\section{Response of diffusion to the shape of a sawtooth channel}

Silica beads diffuse along a glass microchannel whose width rises and falls in a periodic sawtooth. We ask for the sign and size of the change in their long-time diffusion coefficient along the channel, $D_{\mathrm{eff}}$, when one dimension of the channel or the temperature is changed.

\subsection{The model and the question}

The channel has uniform depth, and the motion is described in the plane $(x,y)$. The centre of a bead is confined to $|y|\le h(x)$. All widths below are those accessible to the centre, and the glass acts as a reflecting boundary. The half-width $h$ rises linearly from $h_0$ at a neck to $h_1$ at a bulge over a length $fL$, and falls linearly to $h_0$ over the remaining length $(1-f)L$ of the period. The beads are independent, no force acts on them, and the liquid is at rest. Their diffusion coefficient is taken to be isotropic, independent of position, and given by the Stokes--Einstein relation $D=k_BT/(6\pi\eta a)$ for bead radius $a$ and viscosity $\eta$.

The reference channel has the assumed parameters $h_0=1\,\mu\mathrm{m}$, $h_1=9\,\mu\mathrm{m}$, $L=80\,\mu\mathrm{m}$ and $f=0.5$. With an assumed radius $a=0.25\,\mu\mathrm{m}$ and an assumed viscosity $\eta=0.001$~Pa\,s, the free diffusion coefficient at $T=300$~K is $D=0.879\,\mu\mathrm{m}^2/\mathrm{s}$. All results belong to this model. Six changes are made, each starting from the reference channel:
\begin{enumerate}
\item The neck half-width $h_0$ is halved.
\item The bulge half-width $h_1$ is doubled.
\item Each wall is moved outwards by $1\,\mu\mathrm{m}$.
\item The period $L$ is halved.
\item The teeth are skewed to $f=0.2$.
\item The temperature is raised to $330$~K at fixed viscosity.
\end{enumerate}

\subsection{The entropic potential}

The number of beads per unit area obeys $\partial_t c=D\nabla^2c$, with the reflecting condition $\partial_yc=\pm h'\,\partial_xc$ at $y=\pm h$. A prime denotes $\partial_x$, and $c$ is taken to be even in $y$. Let $A=2h$ be the cross-section, $\bar c$ the mean of $c$ over it, $c_w$ the value at the wall, and $n=A\bar c$ the number per unit length. Integration over $y$ gives $\partial_tn=-\partial_xJ$, and Leibniz's rule gives the current as
\begin{equation}
J=-D\int_{-h}^{h}\partial_xc\,dy=-DA\left[\bar c'-\frac{h'}{h}\,(c_w-\bar c)\right].
\label{eq:current}
\end{equation}

Suppose that the wall is smooth, that its slope is small, and that $c$ changes slowly compared with the transverse diffusion time $h_1^2/D$. To lowest order $c$ is then uniform across the channel, $c_w=\bar c$, and the Fick--Jacobs equation follows:
\begin{equation}
\partial_tn=D\,\partial_x\!\left[A\,\partial_x\frac{n}{A}\right]
=D\,\partial_x\!\left[n'+\frac{U'}{k_BT}\,n\right],
\qquad U=-k_BT\ln\frac{A}{2h_0}.
\label{eq:fj}
\end{equation}
This is a Smoluchowski equation in the potential $U$, whose zero has been placed at the neck. The potential is entropic: it is $-T$ times the entropy $k_B\ln(A/2h_0)$ of the transverse positions. A bead passing from a bulge through a neck climbs a barrier $k_BT\ln q$, where $q=h_1/h_0$.

To find $D_{\mathrm{eff}}$, impose a steady state in which $c$ falls by $\Delta c$ in each period, and define the dimensionless resistance $R$ of a period by $J=D\,\Delta c/R$. On scales much longer than $L$ the number per unit length is $\langle A\rangle c$, where the brackets denote the average over a period. Fick's law on these scales reads $J=D_{\mathrm{eff}}\langle A\rangle\,\Delta c/L$, so that
\begin{equation}
D_{\mathrm{eff}}=\frac{DL}{\langle A\rangle R}.
\label{eq:deff}
\end{equation}
The factor $R$ measures how hard it is to pass a period, and $\langle A\rangle$ how many beads a period stores. At lowest order $J=-DA\bar c'$ with $J$ constant, so $R$ equals $R_0=L\langle1/A\rangle$. This gives the Lifson--Jackson formula
\begin{equation}
D_{\mathrm{eff}}\simeq\frac{D}{\langle A\rangle\langle1/A\rangle}\le D.
\label{eq:lj}
\end{equation}
The inequality is that of Cauchy and Schwarz, with equality for a constant cross-section.

On either flank of the sawtooth, $h$ is distributed uniformly between $h_0$ and $h_1$. With $\Delta h=h_1-h_0$ we have $\langle h\rangle=(h_0+h_1)/2$ and $\langle1/h\rangle=(\ln q)/\Delta h$. Writing $z=\tfrac12\ln q$, we obtain $R_0=zL/\Delta h$ and
\begin{equation}
\frac{1}{\langle A\rangle\langle1/A\rangle}=F(q)=\frac{2(q-1)}{(q+1)\ln q}=\frac{\tanh z}{z}.
\label{eq:F}
\end{equation}
Neither $L$ nor $f$ appears in $F$, so changes 4 and 5 require the next order in the slope.

\subsection{The first correction in the slope}

To lowest order, $\partial_y^2c=D^{-1}\partial_tc-\partial_x^2c$ is independent of $y$. The first departure from transverse uniformity is therefore a parabola. Its curvature is fixed by the wall condition and its constant term by the definition of $\bar c$:
\begin{equation}
c=\bar c+\frac{h'\bar c'}{2h}\left(y^2-\frac{h^2}{3}\right).
\end{equation}
Hence $c_w-\bar c=hh'\bar c'/3$, and Eq.~\eqref{eq:current} becomes $J=-D(x)A\bar c'$ with
\begin{equation}
D(x)=D\left[1-\tfrac13h'(x)^2\right].
\label{eq:Dx}
\end{equation}
The coefficient depends on the geometry. In a circular tube of radius $r(x)$, with radial coordinate $\rho$, the same steps give $c=\bar c+r'\bar c'(\rho^2-r^2/2)/(2r)$ and $J=-D\pi r^2[\bar c'-(2r'/r)(c_w-\bar c)]$, and thus $D(x)=D[1-r'(x)^2/2]$. The planar channel requires Eq.~\eqref{eq:Dx}.

To second order in the slope the resistance is now $R=R_0(1+\sigma)$, with $\sigma=\langle h'^2/h\rangle/(3\langle1/h\rangle)$. The flanks of the sawtooth have slopes of magnitude $s_1=\Delta h/(fL)$ and $s_2=\Delta h/[(1-f)L]$, and they share the same mean of $1/h$. Therefore
\begin{equation}
D_{\mathrm{eff}}\simeq\frac{D\,F(q)}{1+\sigma},
\qquad
\sigma=\frac{fs_1^2+(1-f)s_2^2}{3}=\frac{(\Delta h)^2}{3L^2f(1-f)}.
\label{eq:main}
\end{equation}

\subsection{Bounds that include the corners}

Equation~\eqref{eq:Dx} was derived for a smooth wall, whereas the sawtooth has corners. Two variational principles for Laplace's equation bracket $R$ without requiring smooth walls or small slopes.

By Thomson's principle, $R\le\int|\mathbf j|^2\,dx\,dy$ over one period, for any periodic, divergence-free field $\mathbf j$ that is tangent to the walls and carries unit current. The field $\mathbf j=(1/2h,\;yh'/2h^2)$ meets these conditions, since its $x$ component is continuous at the corners. Its square integrates over $y$ to $(1+h'^2/3)/(2h)$, so $R\le R_0(1+\sigma)$.

By Dirichlet's principle, $1/R\le\int|\nabla u|^2\,dx\,dy$ over one period, for any continuous $u$ that falls by unity from one period to the next. On a flank of slope magnitude $s$, introduce $\xi=y/h$ and $\tau=\ln(h/h_0)$, which runs from $0$ to $2z$. Choose $u=V(\tau)+g(\tau)(\xi^2-1/3)$, with $g=0$ at both ends so that the flanks join continuously. With a dot for $d/d\tau$, the integral over this flank is
\begin{align}
E&=\int_0^{2z}\!d\tau\int_{-1}^{1}\!d\xi\left[s\,(\partial_\tau u-\xi\,\partial_\xi u)^2+\frac{(\partial_\xi u)^2}{s}\right]\nonumber\\
&=2s\int_0^{2z}\left[\left(\dot V-\tfrac23g\right)^2+\tfrac{4}{45}\left(\dot g^2+\kappa^2g^2\right)\right]d\tau,
\qquad \kappa^2=4+\frac{15}{s^2}.
\end{align}
A term proportional to $g\dot g$ has integrated to zero. At the minimum, $\dot V-2g/3$ equals a constant $C$ and $\ddot g=\kappa^2g-15C/2$, whence
\begin{equation}
g=\frac{15C}{2\kappa^2}\left[1-\frac{\cosh\kappa(\tau-z)}{\cosh\kappa z}\right].
\end{equation}
The change of $u$ along the flank is then $\Delta u=2zC(1+\chi)$, and $E=2sC\,\Delta u$, where
\begin{equation}
\chi(s)=\frac{5}{\kappa^2}\left(1-\frac{\tanh\kappa z}{\kappa z}\right).
\end{equation}
The flank thus has the trial resistance $(\Delta u)^2/E=(z/s)(1+\chi)$. Minimising over the division of the unit drop between the two flanks adds their resistances in series. With $\bar\chi=f\chi(s_1)+(1-f)\chi(s_2)$ this gives $R\ge R_0(1+\bar\chi)$, and so
\begin{equation}
\frac{D\,F(q)}{1+\sigma}\le D_{\mathrm{eff}}\le\frac{D\,F(q)}{1+\bar\chi}.
\label{eq:bounds}
\end{equation}
At fixed $q$ and small $s$, $\chi=s^2/3-s^3/(3\sqrt{15}\,z)+O(s^4)$. The two bounds therefore coincide through second order in the slopes, which establishes Eq.~\eqref{eq:main} to that order for the wall with corners.

The reference channel has $q=9$, a barrier of $2.20\,k_BT$ and slopes of magnitude $0.20$. These give $F=0.728$, $\sigma=0.0133$ and $\bar\chi=0.0126$. Its $D_{\mathrm{eff}}$ lies between $0.6316$ and $0.6321\,\mu\mathrm{m}^2/\mathrm{s}$.

\subsection{Predictions by reasoning}

According to Eq.~\eqref{eq:main}, a change can act through $D$, through the width ratio $q$, or through the slope term $\sigma$. To first order in the increments, and for small $\sigma$,
\begin{equation}
\Delta\ln D_{\mathrm{eff}}\simeq\Delta\ln D+S\,\Delta\ln q-\Delta\sigma,
\qquad
S=\frac{d\ln F}{d\ln q}=\frac{1}{\sinh(\ln q)}-\frac{1}{\ln q}.
\label{eq:response}
\end{equation}
Since $\sinh(\ln q)>\ln q$ for $q>1$, the sensitivity $S$ is negative. In the reference channel $S=-0.230$. The estimates below are the relative changes obtained by exponentiating Eq.~\eqref{eq:response}.

\paragraph{1. Narrower neck.} The ratio $q$ doubles and the flanks steepen. Both effects lower $D_{\mathrm{eff}}$, and the estimate is $-14.9\,\%$. The Boltzmann factor $1/q$ of the barrier is halved, but the loss in $D_{\mathrm{eff}}$ is smaller than one half because the barrier also becomes thinner: the stretch on which $h<2h_0$ has length $L/(q-1)$. For large $q$, Eq.~\eqref{eq:F} gives $F\simeq2/\ln q$, which falls as the inverse of the barrier height.

\paragraph{2. Wider bulge.} Widening lowers the resistance and raises the storage, and these compete in Eq.~\eqref{eq:deff}. Equation~\eqref{eq:F} decides between them. The ratio $q$ again doubles, so at lowest order the beads are slowed just as much as by halving the neck. In addition $\sigma$ grows by a factor of $4.52$, against $1.13$ in change 1. The loss should therefore be the larger of the two, with the estimate $-18.6\,\%$.

\paragraph{3. Walls moved apart.} Adding the same length to $h_0$ and $h_1$ leaves the slopes unchanged and lowers $q$ to $5$. The barrier falls and $D_{\mathrm{eff}}$ rises, by an estimated $14.5\,\%$.

\paragraph{4. Shorter period.} The barrier is unchanged, and Eq.~\eqref{eq:lj} predicts no response. The slopes double, however, so $\sigma$ is multiplied by four and $D_{\mathrm{eff}}$ falls. The estimate is $-3.9\,\%$. Doubling all widths at fixed period has the same effect, because the two channels differ by a uniform magnification, which changes neither $R$ nor $L/\langle A\rangle$.

\paragraph{5. Skewed teeth.} One flank steepens and the other flattens, at fixed $q$. The product $f(1-f)$ is greatest at $f=1/2$, so skewing in either direction raises $\sigma$ and lowers $D_{\mathrm{eff}}$. The estimate is $-0.75\,\%$. The channels with $f$ and $1-f$ are mirror images and have the same $D_{\mathrm{eff}}$.

\paragraph{6. Higher temperature.} The barrier grows in proportion to $T$, so $U/k_BT$ is unchanged. More generally, the boundary-value problem for $R$ contains neither $T$ nor $D$. Hence $D_{\mathrm{eff}}\propto D\propto T/\eta$ at any slope, and the barrier contributes no Arrhenius factor. At fixed viscosity $D_{\mathrm{eff}}$ rises by $10.0\,\%$.

\subsection{Calculated responses}

Let a tilde mark the changed channel. For the geometric changes, applying Eq.~\eqref{eq:bounds} to both channels confines the response to the interval
\begin{equation}
\frac{\tilde F}{F}\,\frac{1+\bar\chi}{1+\tilde\sigma}
\le\frac{\tilde D_{\mathrm{eff}}}{D_{\mathrm{eff}}}\le
\frac{\tilde F}{F}\,\frac{1+\sigma}{1+\tilde{\bar\chi}}.
\label{eq:interval}
\end{equation}
The table lists the new values of $q$ and $\sigma$, followed by the percentage change of $D_{\mathrm{eff}}$ at lowest order, with the slope correction, and at the two ends of this interval.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $\tilde q$ & $\tilde\sigma$ & Eq.~\eqref{eq:lj} & Eq.~\eqref{eq:main} & Lower end & Upper end\\
\hline
1. Neck halved & $18$ & $0.0151$ & $-14.98$ & $-15.12$ & $-15.19$ & $-15.06$\\
2. Bulge doubled & $18$ & $0.0602$ & $-14.98$ & $-18.74$ & $-18.80$ & $-18.20$\\
3. Walls apart & $5$ & $0.0133$ & $+13.77$ & $+13.77$ & $+13.68$ & $+13.88$\\
4. Period halved & $9$ & $0.0533$ & $0$ & $-3.80$ & $-3.87$ & $-3.16$\\
5. Teeth skewed & $9$ & $0.0208$ & $0$ & $-0.73$ & $-0.81$ & $-0.45$\\
\hline
\end{tabular}
\end{center}

None of the five intervals contains zero, so each predicted sign holds for the full two-dimensional model, corners included. Each estimate from Eq.~\eqref{eq:response} lies within one percentage point of the value from Eq.~\eqref{eq:main}. The three changes that alter $q$ act at zeroth order in the slopes, and each produces a larger response than changes 4 and 5, which begin at second order.

The intervals for changes 1 and 2 do not overlap. These two channels have the same entropic barrier and the same $F$, so the slower diffusion in the second is due to its steeper walls. They also reach their common $F$ in opposite ways. Halving the neck multiplies $R_0$ by $1.24$ and $\langle A\rangle$ by $0.950$. Doubling the bulge multiplies $R_0$ by $0.619$ and $\langle A\rangle$ by $1.90$, and the bounds on $R$ confirm that the full resistance falls as well. The channel with the wider bulge therefore carries a larger steady current than the reference channel at a given $\Delta c$, while its long-time diffusion coefficient $D_{\mathrm{eff}}$ is smaller.

Widening the bulge takes $D_{\mathrm{eff}}/D$ progressively further below $F(q)$, whereas narrowing the neck leaves it close to $F(q)$, since $\Delta h$ then cannot exceed the fixed $h_1$. The figure shows this for $L=80\,\mu\mathrm{m}$ and $f=0.5$ by comparing $F(q)$ with the lower bound of Eq.~\eqref{eq:bounds} when the neck is varied at $h_1=9\,\mu\mathrm{m}$, and with both bounds when the bulge is varied at $h_0=1\,\mu\mathrm{m}$. At $q=18$, reached in changes 1 and 2, the upper bound for the wider bulge already lies below the lower bound for the narrower neck.

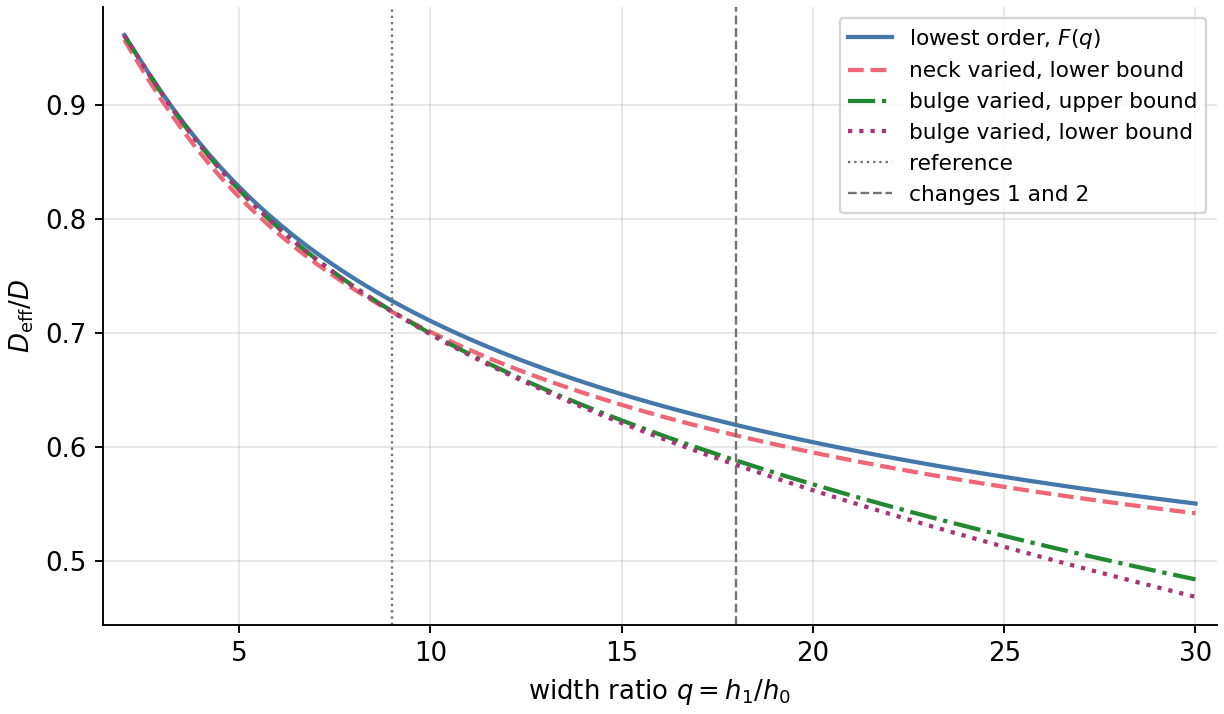

